\section{Exchange of energy and particles between two bodies: response to changed conditions}

\subsection{The exchange relation}

Two classical bodies $A$ and $B$ have Hamiltonians $H_A$, $H_B$ and particle numbers $N_A$, $N_B$. Each is brought to equilibrium with its own reservoir, at inverse temperature $\beta_j=1/k_BT_j$ and chemical potential $\mu_j$ ($j=A,B$), and the reservoirs are then removed. The joint microstate $z$ has the density
\begin{equation}
f(z)=\Xi^{-1}\exp\left[-\beta_A(H_A-\mu_AN_A)-\beta_B(H_B-\mu_BN_B)\right],
\label{eq:initial}
\end{equation}
where $\Xi$ normalises $f$ and integration over $z$ includes the sum over the total particle number. A coupling $V$ is switched on at time $0$ and off at time $t$. In between, the pair is isolated, and the time-independent Hamiltonian $H_A+H_B+V$ carries $z$ to $z_t$. We assume that $N_A+N_B$ is conserved, and that $H_A$, $H_B$, $V$, $N_A$ and $N_B$ are unchanged by the reversal of all momenta, written $z\to\bar z$.

Each trajectory is assigned three quantities,
\begin{equation}
Q=H_A(z)-H_A(z_t),\qquad N=N_A(z)-N_A(z_t),\qquad W=V(z)-V(z_t).
\end{equation}
The energy $Q$ and the particle number $N$ are positive when they leave $A$, and $W$ is the net work spent in switching the coupling on and off. By the conservation laws, $B$ gains $N$ particles and the energy $Q+W$. Equation~\eqref{eq:initial} then gives
\begin{equation}
\Sigma\equiv\ln\frac{f(z)}{f(z_t)}=(\beta_B-\beta_A)Q+(\beta_A\mu_A-\beta_B\mu_B)N+\beta_BW .
\label{eq:sigma}
\end{equation}

Pair each initial state $z$ with the state $z'=\overline{z_t}$. The trajectory from $z'$ retraces the original one and ends at $\bar z$, so its values are $-Q$, $-N$, $-W$. The map $z\to z'$ is its own inverse and, by Liouville's theorem, preserves phase-space volume. Since $f(z')=f(z_t)$, the two weights are related by $f(z)=e^{\Sigma}f(z')$. Integration over all $z$ with prescribed $Q$, $N$ and $W$ yields for their joint distribution
\begin{equation}
P(Q,N,W)=e^{\Sigma}\,P(-Q,-N,-W).
\label{eq:general}
\end{equation}
The premise of weak coupling enters as $W=0$: the energy that $A$ loses is the energy that $B$ gains. With it, Eq.~\eqref{eq:general} becomes the exchange fluctuation theorem,
\begin{equation}
\frac{P(Q,N)}{P(-Q,-N)}=\exp\left[(\beta_B-\beta_A)Q+(\beta_A\mu_A-\beta_B\mu_B)N\right].
\label{eq:xft}
\end{equation}
It holds for every contact time $t$, and the bodies need not be in equilibrium after the contact.

Suppose that $\Sigma=sQ$ with a constant $s$, so that $P(Q)=e^{sQ}P(-Q)$. We call $s$ the slope, and define the bias $b$ as the probability of $Q>0$ minus that of $Q<0$. From $P(Q)-P(-Q)=[P(Q)+P(-Q)]\tanh(sQ/2)$ it follows that
\begin{equation}
\langle Q\rangle=\left\langle |Q|\tanh\frac{s|Q|}{2}\right\rangle,\qquad
b=\left\langle\tanh\frac{s|Q|}{2}\right\rangle .
\label{eq:sign}
\end{equation}
Whenever energy is exchanged at all, the mean and the bias therefore have the sign of $s$, and they vanish together with it.

\subsection{Two silicon rods joined by a spring}

The model consists of two thin collinear silicon rods along [100], of lengths $L_A$ and $L_B$ and common cross-section $S$. Each is clamped at its outer end, and the facing ends are joined by a spring of stiffness $\kappa$ during the contact. Each rod is represented by its fundamental longitudinal mode, treated classically and without damping. Dimensions and elastic constants are held independent of temperature.

Under uniaxial stress along a cube axis, Young's modulus is
\begin{equation}
Y=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}} .
\end{equation}
The compiled values $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (Oses 2018) give $Y=$ 130 GPa. At distance $\xi$ from the clamp the displacement is $x_j\sin(\pi\xi/2L_j)$, with both tip displacements $x_j$ measured in the same direction. Integrating the kinetic and elastic energies along a rod of density $\rho$ gives the mass $m_j=\rho SL_j/2$ and the stiffness $k_j=\pi^2YS/8L_j$. Hence
\begin{equation}
\omega_j=\frac{\pi}{2L_j}\sqrt{\frac{Y}{\rho}},\qquad Z\equiv m_j\omega_j=\frac{\pi}{4}S\sqrt{Y\rho},
\end{equation}
and $Z$ is the same for both rods, whatever their lengths.

With the momenta $p_j$, introduce the amplitudes $a_j=(Zx_j+ip_j)/\sqrt{2Z}$ and the actions $I_j=|a_j|^2$, so that $H_j=\omega_jI_j$. The spring energy is
\begin{equation}
\frac{\kappa}{2}(x_A-x_B)^2=g|a_A-a_B|^2+g\,\mathrm{Re}\left[(a_A-a_B)^2\right],\qquad g=\frac{\kappa}{2Z}.
\label{eq:spring}
\end{equation}
The last term averages to zero over the common phase of the two amplitudes. We define the averaged model by $V=g|a_A-a_B|^2$ and restore the full spring in Sec.~\ref{sec:full}. This $V$ is even under momentum reversal, which conjugates the amplitudes, so Eq.~\eqref{eq:general} applies. The equations of motion are
\begin{equation}
i\frac{d}{dt}\begin{pmatrix}a_A\\a_B\end{pmatrix}
=\begin{pmatrix}\omega_A+g&-g\\-g&\omega_B+g\end{pmatrix}\begin{pmatrix}a_A\\a_B\end{pmatrix}.
\end{equation}
Their propagator $U$ is unitary, so $I_A+I_B$ is conserved. With the detuning $\delta=\omega_B-\omega_A$, the fraction of action that passes from an excited rod to a rod initially at rest is
\begin{equation}
\eta=|U_{BA}|^2=\frac{g^2}{\Omega^2}\sin^2\Omega t,\qquad \Omega=\sqrt{g^2+\delta^2/4}.
\label{eq:eta}
\end{equation}

When $A$ loses the energy $Q$, it loses the action $Q/\omega_A$, and $B$ gains the energy $\omega_BQ/\omega_A$. Thus $W=(\delta/\omega_A)Q$. The rods exchange no matter, and Eq.~\eqref{eq:sigma} takes the form $\Sigma=sQ$ with
\begin{equation}
s=\frac{1}{\theta_B}-\frac{1}{\theta_A},\qquad \theta_A=k_BT_A,\qquad \theta_B=k_BT_B\frac{L_B}{L_A}.
\label{eq:slope}
\end{equation}
For equal lengths $W$ vanishes on every trajectory and $s=\beta_B-\beta_A$, as in Eq.~\eqref{eq:xft}.

\subsection{The question}

The reference state has the assumed length $L_A=L_B=$ 1000 nm, a square cross-section of assumed side 50 nm, an assumed density of 2300 kg/m$^3$ and an assumed spring stiffness $\kappa=$ 2 N/m. All numerical results below rest on these parameters and belong to the model. They give $\omega_A/2\pi=$ 1.88 GHz, $k_A=$ 401 N/m and $g/2\pi=$ 4.69 MHz. The rods are prepared at $T_A=$ 310 K and $T_B=$ 300 K and coupled for $t=$ 20 ns, so that $gt=$ 0.589.

In which direction, and by how much, do the slope $s$, the mean $\langle Q\rangle$ and the bias $b$ respond to each of the following changes, made one at a time from the reference state?
\begin{itemize}
\item[(a)] Rod $A$ is prepared at 320 K.
\item[(b)] Both temperatures are raised by 100 K.
\item[(c)] The spring is made twice as stiff.
\item[(d)] The spring is made five times as stiff.
\item[(e)] Rod $B$ is shortened to 998 nm.
\item[(f)] Rod $B$ is shortened to 990 nm.
\item[(g)] Rod $B$ is lengthened to 1040 nm.
\end{itemize}

\subsection{Predictions by reasoning}

Three rules give the predictions without the distribution of $Q$. First, the slope follows from Eq.~\eqref{eq:slope}, which contains the temperatures and the length ratio but neither $\kappa$ nor $t$.

Second, $Q$ is a quadratic form in the initial amplitudes. These are independent, have random phases and satisfy $\omega_A\langle I_j\rangle=\theta_j$, so $\langle Q\rangle$ is linear in $\theta_A$ and $\theta_B$. The coefficient of $\theta_A$ is $\eta$, as the case of $B$ at rest shows. By Eq.~\eqref{eq:sign} the mean vanishes at $\theta_A=\theta_B$, which fixes the other coefficient:
\begin{equation}
\langle Q\rangle=\eta\,(\theta_A-\theta_B).
\label{eq:mean}
\end{equation}

Third, to first order in $s$, Eq.~\eqref{eq:sign} reads $\langle Q\rangle=s\langle Q^2\rangle/2$ and $b=s\langle|Q|\rangle/2$. Take as a trial hypothesis that $\langle|Q|\rangle^2/\langle Q^2\rangle$ is the same before and after a change. The standard deviation $\Delta Q$ and the bias then scale as
\begin{equation}
\Delta Q\propto\sqrt{\langle Q\rangle/s},\qquad |b|\propto\sqrt{s\langle Q\rangle}.
\label{eq:scaling}
\end{equation}

\paragraph{(a) A hotter rod $A$.}
The motion does not depend on the preparation, so $\eta$ is unchanged. The temperature difference doubles, and the mean doubles with it. The slope $(T_A-T_B)/k_BT_AT_B$ grows by the smaller factor 1.94, because its denominator grows too. Both factors in $s\langle Q\rangle$ increase, and the bias should rise by the factor 1.97.

\paragraph{(b) Both rods hotter.}
The difference $T_A-T_B$ is unchanged, and so is the mean. The slope falls by the factor 0.567. The same mean with a smaller slope requires a broader distribution: the width should grow by the factor 1.33 and the bias should fall by the factor 0.753. Transfers from the colder to the hotter rod become more frequent although the mean transfer stays the same.

\paragraph{(c), (d) A stiffer spring.}
The slope does not respond, so the odds of $+Q$ against $-Q$ at a given magnitude stay as they were. What responds is the set of magnitudes that occur, through $\eta=\sin^2gt$. On doubling $\kappa$ the angle $2gt=$ 1.18 is still below $\pi/2$. The mean rises by the factor $4\cos^2gt=$ 2.77 and the bias by the square root of this, 1.66. With five times the stiffness the angle is 2.95, which lies closer to $\pi$ than the reference angle lies to zero. The energy has passed to $B$ and is returning, so the mean falls by the factor 0.124 and the bias by the factor 0.351. Since $\kappa$ and $t$ enter through their product, a contact time longer by the same factor has the same effect.

\paragraph{(e), (f) A shorter rod $B$.}
Shortening raises $\omega_B$ and lowers the mean action of $B$ at fixed temperature. This lowers $\theta_B$ and raises the slope, by the factor 1.06 in case (e) and 1.31 in case (f). Because $\eta$ is even in $\delta$, it has no first-order response, and to first order the relative change of the mean is
\begin{equation}
\frac{\langle Q\rangle-\langle Q\rangle_{\rm ref}}{\langle Q\rangle_{\rm ref}}
=\frac{T_B}{T_A-T_B}\,\frac{L_A-L_B}{L_A}.
\label{eq:lever}
\end{equation}
The prefactor is 30, so the shortening by 0.2\% in case (e) should raise the mean by about 6\%. In case (f) the loss of resonance decides the sign. Equation~\eqref{eq:eta} gives $\eta\le g^2/\Omega^2=$ 0.196, which limits the mean to 0.826 times its reference value. The mean must fall while the slope rises.

\paragraph{(g) A longer rod $B$.}
Lengthening raises $\theta_B$, and the slope changes sign at
\begin{equation}
L_B^{*}=L_A\frac{T_A}{T_B},
\label{eq:threshold}
\end{equation}
which is 1033.3 nm. Case (g) lies beyond this threshold. By Eq.~\eqref{eq:sign} the mean and the bias are negative: on average the hotter rod gains energy. The bound $\eta\le g^2/\Omega^2$ limits the magnitude of the mean to 2.85~$\mu$eV.

\subsection{Calculation of the distribution}

Let $a$ be the column of initial amplitudes and $\Pi$ the projector on its first component. Then $Q=\omega_A\,a^\dagger Ma$ with $M=\Pi-U^\dagger\Pi U$. Unitarity gives $M_{AA}=\eta$, $M_{BB}=-\eta$ and $|M_{AB}|^2=\eta(1-\eta)$, so that $\det M=-\eta$. The amplitudes are independent circular complex Gaussian variables. With $\Theta=\mathrm{diag}(\theta_A,\theta_B)$, the Gaussian integral for the generating function is
\begin{equation}
G(\lambda)=\langle e^{-\lambda Q}\rangle=\frac{1}{\det(1+\lambda\Theta M)}
=\frac{1}{1+\eta\,\theta_A\theta_B\,\lambda(s-\lambda)} .
\label{eq:gen}
\end{equation}
It obeys $G(\lambda)=G(s-\lambda)$, which is the Laplace transform of $P(Q)=e^{sQ}P(-Q)$, and $-G'(0)$ reproduces Eq.~\eqref{eq:mean}.

For $\eta>0$ the denominator factorises as $(1+\lambda q_+)(1-\lambda q_-)$, with positive energies $q_\pm$ fixed by
\begin{equation}
q_+-q_-=\langle Q\rangle,\qquad q_+q_-=\eta\,\theta_A\theta_B .
\end{equation}
The integral in Eq.~\eqref{eq:gen} converges for $-1/q_+<\lambda<1/q_-$, and inversion by partial fractions gives a two-sided exponential,
\begin{equation}
P(Q)=\frac{1}{q_++q_-}\times
\begin{cases}
e^{-Q/q_+},&Q>0,\\
e^{Q/q_-},&Q<0.
\end{cases}
\label{eq:density}
\end{equation}
The logarithm of $P(Q)/P(-Q)$ is $(1/q_--1/q_+)Q$. In the coefficient $(q_+-q_-)/q_+q_-$ the fraction $\eta$ cancels and leaves $s$. The solution of the dynamics thus confirms the fluctuation relation for every spring stiffness and contact time at which $\eta>0$.

For $s\ne0$ one has $q_+q_-=\langle Q\rangle/s$. The variance $q_+^2+q_-^2$ and the bias $(q_+-q_-)/(q_++q_-)$ become
\begin{equation}
(\Delta Q)^2=\langle Q\rangle^2+\frac{2\langle Q\rangle}{s},\qquad
b=\frac{\langle Q\rangle}{\sqrt{\langle Q\rangle^2+4\langle Q\rangle/s}} .
\label{eq:bias}
\end{equation}
In terms of $\langle\Sigma\rangle=s\langle Q\rangle$, this is $b^2=\langle\Sigma\rangle/(4+\langle\Sigma\rangle)$, so the scaling of Eq.~\eqref{eq:scaling} is the leading term for $\langle\Sigma\rangle\ll1$. Table~\ref{tab:response} evaluates Eqs.~\eqref{eq:eta}, \eqref{eq:slope}, \eqref{eq:mean} and \eqref{eq:bias}.

\begin{table}[ht]
\centering
\caption{Response of the averaged model. The last column is the mean transfer with the full spring, from Eq.~\eqref{eq:fullmean}.}
\label{tab:response}
\begin{tabular}{lccccc}
\hline
Case & $s$ (eV$^{-1}$) & $\eta$ & $\langle Q\rangle$ ($\mu$eV) & $b$ (\%) & $\langle Q\rangle_{\rm full}$ ($\mu$eV)\\
\hline
Reference & 1.25 & 0.309 & 266 & 0.911 & 264\\
(a) & 2.42 & 0.309 & 532 & 1.79 & 529\\
(b) & 0.708 & 0.309 & 266 & 0.686 & 264\\
(c) & 1.25 & 0.854 & 735 & 1.51 & 732\\
(d) & 1.25 & 0.0381 & 32.9 & 0.320 & 45.4\\
(e) & 1.33 & 0.303 & 277 & 0.957 & 275\\
(f) & 1.64 & 0.185 & 207 & 0.921 & 206\\
(g) & −0.240 & 0.0162 & −2.80 & −0.0410 & −3.17\\
\hline
\end{tabular}
\end{table}

In cases (a) to (d) the calculated bias is 1.97, 0.753, 1.66 and 0.352 times its reference value. Each ratio agrees with its prediction to better than one part in a thousand. In case (b) the width grows from 20.6 meV to 27.4 meV. In case (e) the mean rises by 4.0\%, less than Eq.~\eqref{eq:lever} gives, because the detuning multiplies $\eta$ by 0.981. In case (f) the mean falls to 0.779 times its reference value. This offsets the steeper slope, and the bias changes by the factor 1.01.

The competition between a steeper slope and the loss of resonance, which separates cases (e) and (f), is shown in the figure: $s$, $\langle Q\rangle$ and $b$ of the averaged model are plotted against $L_B$, each divided by its reference value, at fixed $L_A=$ 1000 nm, $T_A=$ 310 K, $T_B=$ 300 K, $\kappa=$ 2 N/m and $t=$ 20 ns. As $B$ is shortened the slope rises steadily, whereas the mean and the bias pass through maxima and then fall because the detuning reduces $\eta$. As $B$ is lengthened beyond $L_A$ the two effects act in the same direction, and all three quantities decrease over the range shown.

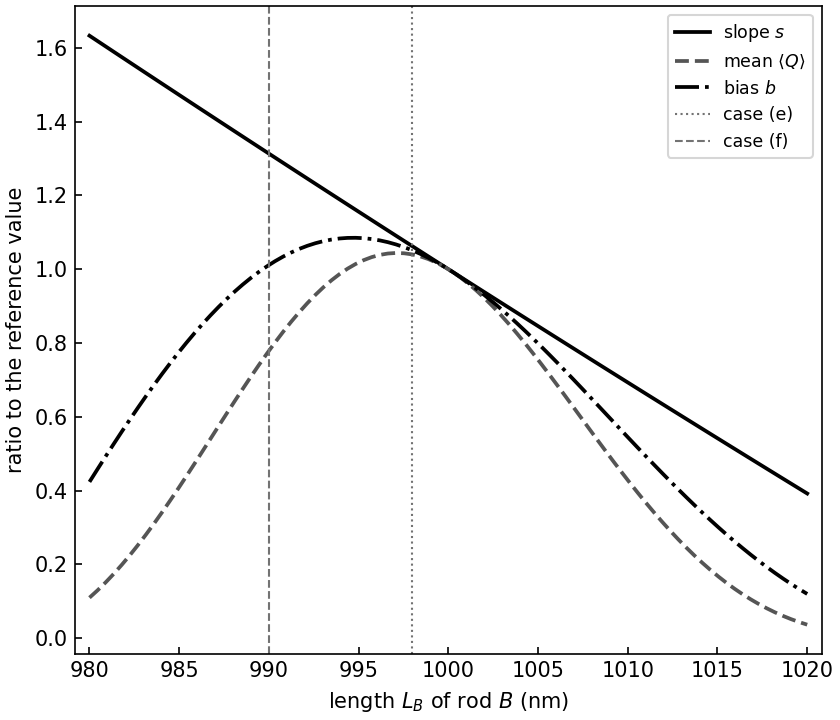

In case (g) both $\delta$ and $\langle Q\rangle$ are negative, so the mean switching work is positive, $\langle W\rangle=$ 0.108~$\mu$eV. This work pumps energy out of the colder rod. The energy removed from $B$ per unit work is $\omega_B/(\omega_A-\omega_B)=L_A/(L_B-L_A)=$ 25. It lies below the Carnot value $T_B/(T_A-T_B)=$ 30, and this inequality is equivalent to $L_B>L_B^{*}$.

\subsection{Detuning as a chemical potential}

The ratio $W/Q=\delta/\omega_A$ does not contain $\kappa$. For unequal rods a weaker spring therefore does not restore the slope $\beta_B-\beta_A$. Equation~\eqref{eq:xft} nevertheless covers this case through its particle term.

The derivation required $N_A$ and $N_B$ to be even in the momenta and to have a conserved sum; it did not require integer values. Choose $N_j=I_j/\hbar$, with $\hbar$ serving as a unit of action. Take $\omega_AI_j$ as the energy of each body and count the remainder $\delta I_B$ as part of the coupling. The sum of the two energies is now conserved, so the switching work in this description is zero. The initial density is unchanged if
\begin{equation}
\mu_A=0,\qquad \mu_B=-\hbar\delta .
\end{equation}
Every trajectory has $Q=\hbar\omega_AN$, and the exponent in Eq.~\eqref{eq:xft} is
\begin{equation}
(\beta_B-\beta_A)Q-\beta_B\mu_BN=\left(\beta_B\frac{\omega_B}{\omega_A}-\beta_A\right)Q=sQ .
\end{equation}
Lengthening $B$ raises its chemical potential and drives action towards $A$, against the temperature difference. The two terms balance at $\mu_B=\hbar\omega_A(1-T_B/T_A)=$ 0.251~$\mu$eV, which is the threshold of Eq.~\eqref{eq:threshold}. Case (g) has the larger value $\mu_B=$ 0.299~$\mu$eV, in agreement with the reversed transfer.

\subsection{The full spring}
\label{sec:full}

With both terms of Eq.~\eqref{eq:spring} retained, the variables $u_j=\sqrt{Z}\,x_j$ and $v_j=p_j/\sqrt{Z}$ obey
\begin{equation}
\dot u_j=\omega_jv_j,\qquad
\dot v_A=-\omega_Au_A-2g(u_A-u_B),\qquad
\dot v_B=-\omega_Bu_B+2g(u_A-u_B).
\end{equation}
Let $F$ be the $4\times4$ matrix exponential that propagates this system over the time $t$. The initial covariance matrix $C$ is diagonal, with the entry $k_BT_j/\omega_j$ for both $u_j$ and $v_j$, and it evolves into $FCF^{\mathsf T}$. Its diagonal elements give
\begin{equation}
\langle Q\rangle_{\rm full}=k_BT_A-\frac{\omega_A}{2}\left[\langle u_A^2(t)\rangle+\langle v_A^2(t)\rangle\right].
\label{eq:fullmean}
\end{equation}
The last column of Table~\ref{tab:response} shows that the predicted directions persist: the mean rises in cases (a), (c) and (e), falls in (d) and (f), and reverses in (g).

For equal rods, put $\omega=\omega_A$, $\epsilon=\kappa/k_A=2g/\omega$ and $r=\sqrt{1+2\epsilon}$. The sum of the two pairs $(u_j,v_j)$ is propagated by $R(1)$ and their difference by $R(r)$, where
\begin{equation}
R(r)=\begin{pmatrix}\cos r\omega t&r^{-1}\sin r\omega t\\-r\sin r\omega t&\cos r\omega t\end{pmatrix}.
\end{equation}
Each rod thus receives its own initial pair through $[R(1)+R(r)]/2$ and that of the other rod through $[R(1)-R(r)]/2$. Squaring and averaging gives
\begin{equation}
\langle W\rangle=k_B(T_A+T_B)\frac{\epsilon^2\sin^2r\omega t}{1+2\epsilon},\qquad
\langle Q\rangle_{\rm full}=\eta_{\rm full}\,k_B(T_A-T_B)-\frac{\langle W\rangle}{2},
\label{eq:fullwork}
\end{equation}
with
\begin{equation}
\eta_{\rm full}=\frac12\left[1-\cos\omega t\cos r\omega t-\frac{r+r^{-1}}{2}\sin\omega t\sin r\omega t\right].
\end{equation}
In the reference state $\epsilon=$ 0.00499 and $\langle W\rangle=$ 1.25~$\mu$eV, and the mean transfer differs from that of the averaged model by less than one per cent. The work term depends on the sum of the temperatures. Case (b), which leaves the mean of the averaged model unchanged, therefore lowers $\langle Q\rangle_{\rm full}$ by 0.204~$\mu$eV.

The spring energy is non-negative and has the initial mean $\epsilon k_B(T_A+T_B)/2$. Since $\langle W\rangle\ge0$, its final mean is no larger. The triangle inequality applied to $W=V(z)-V(z_t)$ then gives
\begin{equation}
\langle|W|\rangle\le\epsilon\,k_B(T_A+T_B).
\end{equation}
In the reference state this bounds the mean magnitude of the term $\beta_BW$ in Eq.~\eqref{eq:sigma} by 0.0101, while the term $(\beta_B-\beta_A)Q$ has the standard deviation 0.0258 in the averaged model. Now let $\epsilon\to0$ at fixed $gt$. The bound tends to zero, and $(r-1)\omega t\to2gt$, so that $\eta_{\rm full}\to\sin^2gt$. For equal rods this limit removes the switching work and keeps the transfer finite, which is the premise of weak coupling under which Eq.~\eqref{eq:xft} was derived.